# One trapped electron, one current step

**Conventions.** n-channel transistor. $q>0$ is the elementary charge. $L$ is the gate length, $W$ the gated width, $N$ the number of mobile electrons per gated area. Capacitances $C$ are per area. The gate oxide has permittivity $\varepsilon$, thickness $t_{ox}$ and $C_{ox}=\varepsilon/t_{ox}$. Depth $x$ runs from the channel interface ($x=0$) to the gate ($x=t_{ox}$).

**Charge-sheet premises.** The trapped charge $-q$ is spread evenly over the area $WL$. The channel has one potential $\psi$, measured from the grounded source. The drain voltage is small enough for $N$ to be uniform from source to drain.

## Problem 1. Gate-voltage shift

An electron is trapped at depth $x$. By how much must the gate voltage rise to keep the semiconductor charge and $\psi$ unchanged?

**Solution.** Let $D$ be the displacement directed from gate to channel, and let $-Q$ be the charge per area at and below the interface. Gauss's law gives

- between channel and trap sheet: $D_1=Q$;
- between trap sheet and gate: $D_2=Q+\dfrac{q}{WL}$.

The voltage across the oxide is

$$\frac{xD_1+(t_{ox}-x)D_2}{\varepsilon}=\frac{Q}{C_{ox}}+\frac{q\,(t_{ox}-x)}{\varepsilon WL}.$$

The second term is the shift:

$$\boxed{\;\delta V=\frac{q}{C_{ox}WL}\left(1-\frac{x}{t_{ox}}\right)\;}$$

It is largest for a trap at the interface and vanishes for a trap at the gate.

## Problem 2. Potential at fixed gate voltage

The gate voltage $V_G$ is now held. Find the first-order change $\delta\psi$ when the trap fills. Mobile electrons obey Boltzmann statistics, $N\propto e^{q\psi/kT}$. The other interface traps stay in equilibrium with the channel.

**Solution.** Let $Q_D$ and $Q_{it}$ be the magnitudes of the negative depletion and interface-trap charges per area, without the trap under study. With a constant work-function offset $V_0$, Problem 1 gives the balance

$$C_{ox}(V_G-V_0-\delta V-\psi)=qN+Q_D+Q_{it}.$$

Define $C_d=dQ_D/d\psi$ and $C_{it}=dQ_{it}/d\psi$. The Boltzmann law gives

$$q\frac{dN}{d\psi}=\frac{q^2N}{kT}.$$

Changes at fixed $V_G$ then obey

$$-C_{ox}(\delta V+\delta\psi)=\left(\frac{q^2N}{kT}+C_d+C_{it}\right)\delta\psi,$$

so that

$$\delta\psi=-\frac{C_{ox}\,\delta V}{\Sigma},\qquad \Sigma=C_{ox}+C_d+C_{it}+\frac{q^2N}{kT}.$$

## Problem 3. Current amplitude and its limits

Find $\delta I/I$ for constant mobility $\mu$, and its limits for small and large $N$ at fixed $C_d$ and $C_{it}$.

**Solution.** At small drain voltage $V_D$ the current is $I=q\mu N(W/L)V_D$, so $\delta I/I=\delta N/N=q\,\delta\psi/kT$. For an interface trap, $C_{ox}\,\delta V=q/(WL)$, and

$$\boxed{\;\frac{\delta I}{I}=-\frac{q^2/kT}{WL\left(C_{ox}+C_d+C_{it}+q^2N/kT\right)}\;}$$

A border trap at depth $x$ gives the same expression times $1-x/t_{ox}$.

Write $C=C_{ox}+C_d+C_{it}$ and

$$a=\frac{q^2}{kT\,C\,WL},\qquad u=\frac{N}{N^*},\qquad N^*=\frac{C\,kT}{q^2}.$$

Then $\delta I/I=-a/(1+u)$.

- Weak inversion, $u\ll1$: a plateau $-a$, independent of $N$.
- Corner, $u=1$: half the plateau.
- Strong inversion, $u\gg1$: $-a/u=-1/(WLN)$.

The number of mobile electrons changes by $WL\,\delta N=-u/(1+u)$. In strong inversion the channel thus loses one electron per filled interface trap. In weak inversion the compensating charge sits on the gate, in the depletion layer and in the other traps.

## Problem 4. Link to the transfer curve

Express the amplitude through the transconductance $g_m=\partial I/\partial V_G$, and the plateau through the swing $S=dV_G/d\log_{10}I$.

**Solution.** Differentiate the balance of Problem 2 with respect to $V_G$ at fixed trap charge: $d\psi/dV_G=C_{ox}/\Sigma$. Hence

$$\frac{g_m}{I}=\frac{q}{kT}\,\frac{C_{ox}}{\Sigma},\qquad \frac{\delta I}{I}=-\frac{g_m}{I}\,\delta V.$$

By definition $S=\ln(10)\,I/g_m$. In weak inversion this becomes

$$S=\ln(10)\,\frac{kT}{q}\left(1+\frac{C_d+C_{it}}{C_{ox}}\right),$$

and the plateau for an interface trap is $a=\ln(10)\,\delta V/S$.

## Problem 5. The finite step

One electron is a finite charge. Find the relative step without linearising, for constant $C_d$ and $C_{it}$ and a trap at the interface.

**Solution.** Let primes mark the filled state. Subtract the two balances and use $\psi'-\psi=(kT/q)\ln(N'/N)$:

$$u'-u+\ln\frac{u'}{u}=-a\quad\Rightarrow\quad u'e^{u'}=u\,e^{u-a}.$$

With $\mathcal W$ the principal branch of the Lambert function,

$$\frac{\Delta I}{I}=\frac{\mathcal W\!\left(u\,e^{u-a}\right)}{u}-1.$$

For $u\to0$ this tends to $e^{-a}-1$.

To compare with first order, set $v=u+\ln u$. Then

$$\frac{du}{dv}=\frac{u}{1+u},\qquad \frac{d^2u}{dv^2}=\frac{u}{(1+u)^3}>0.$$

Since $u(v)$ is convex and the trap lowers $v$ by $a$, the finite drop is smaller than the first-order drop $a/(1+u)$.

## Problem 6. Mapping a fin onto the charge sheet

A FinFET has gate length $L=$ 20 nm and fin height $H=$ 40 nm. The gate covers both sidewalls and the top; the bottom face carries no field. Assume a fin width $t=$ 8 nm and one potential $\psi$ throughout the gated fin. Find $W$, $C_d$ and the law for $N$.

**Solution.** The gated width is

$$W=2H+t,$$

which is 88.0 nm. The gated area $WL$ is 1760 nm². The oxide is treated as a flat capacitor on all three faces.

The ionised dopants in the fin are a fixed charge. It does not change with $\psi$, so $C_d=0$.

The electron density is $n\propto e^{q\psi/kT}$ throughout the cross-section $Ht$. Per gated area,

$$N=\frac{nHt}{W}\propto e^{q\psi/kT}.$$

This is the law used in Problem 2, so the formulas above carry over with $C_d=0$.

## Problem 7. Amplitudes in the fin

Take $T=$ 300 K. Assume an oxide of thickness 2 nm and relative permittivity 10, and an interface-trap density $D_{it}=$ 10¹² cm⁻² eV⁻¹, constant in energy. Find the voltage shift for a trap at the interface and for one at an assumed depth of 0.5 nm. Then find the current step for an interface trap at $N=$ 10¹⁰ cm⁻², at $N^*$ and at 10¹³ cm⁻².

**Solution.** *Capacitances.* $C_{ox}$ is 0.0443 F/m². A change $\delta\psi$ fills $D_{it}\,q\,\delta\psi$ traps per area, so $C_{it}=q^2D_{it}$, which is 0.00160 F/m².

*Voltage shift.* The interface trap gives $\delta V=$ 2.06 mV. The border trap gives 1.54 mV.

*Plateau.* $a$ is 7.68 %. As a cross-check, the weak-inversion swing is 61.7 mV per decade, and $\ln(10)\,\delta V/S$ gives 7.68 %. For the border trap the first-order plateau is 5.76 %.

*Corner.* $N^*$ is 7.40 × 10¹¹ cm⁻².

*Current drop for the interface trap:*

| $N$ (cm⁻²) | mean electron number $WLN$ | first order (%) | finite step (%) |
|---|---|---|---|
| 10¹⁰ | 0.176 | 7.57 | 7.30 |
| 7.40 × 10¹¹ | 13.0 | 3.84 | 3.80 |
| 10¹³ | 176 | 0.529 | 0.529 |

In the last row the strong-inversion limit $1/(WLN)$ is 0.568 %. The first-order value lies below it by the factor $u/(1+u)=$ 0.931, because the gate and the other interface traps still take part of the compensating charge.

The current drop bends away from its weak-inversion plateau and approaches $1/(WLN)$ from below; at $N^*$, where the two limits meet, it is half the plateau. Plotted is the first-order magnitude $|\delta I/I|$ for an interface trap in the model fin, together with the two limits, as $N$ varies. Held fixed are $T=$ 300 K, the gated area of 1760 nm², the oxide thickness of 2 nm with relative permittivity 10, and $D_{it}=$ 10¹² cm⁻² eV⁻¹.

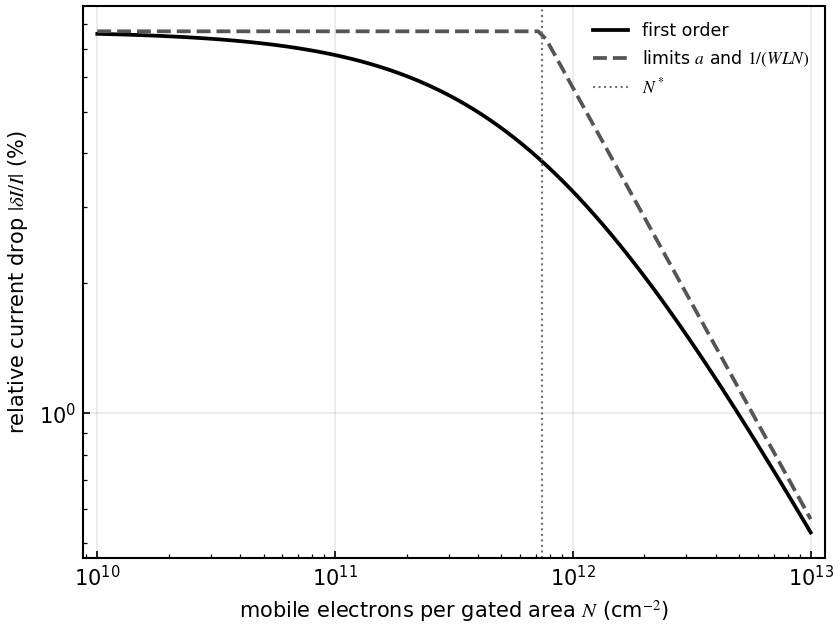

These values belong to the model fin with its assumed width, oxide and trap density. They rest on Boltzmann statistics, constant mobility, small drain voltage and one potential in the fin at each listed $N$.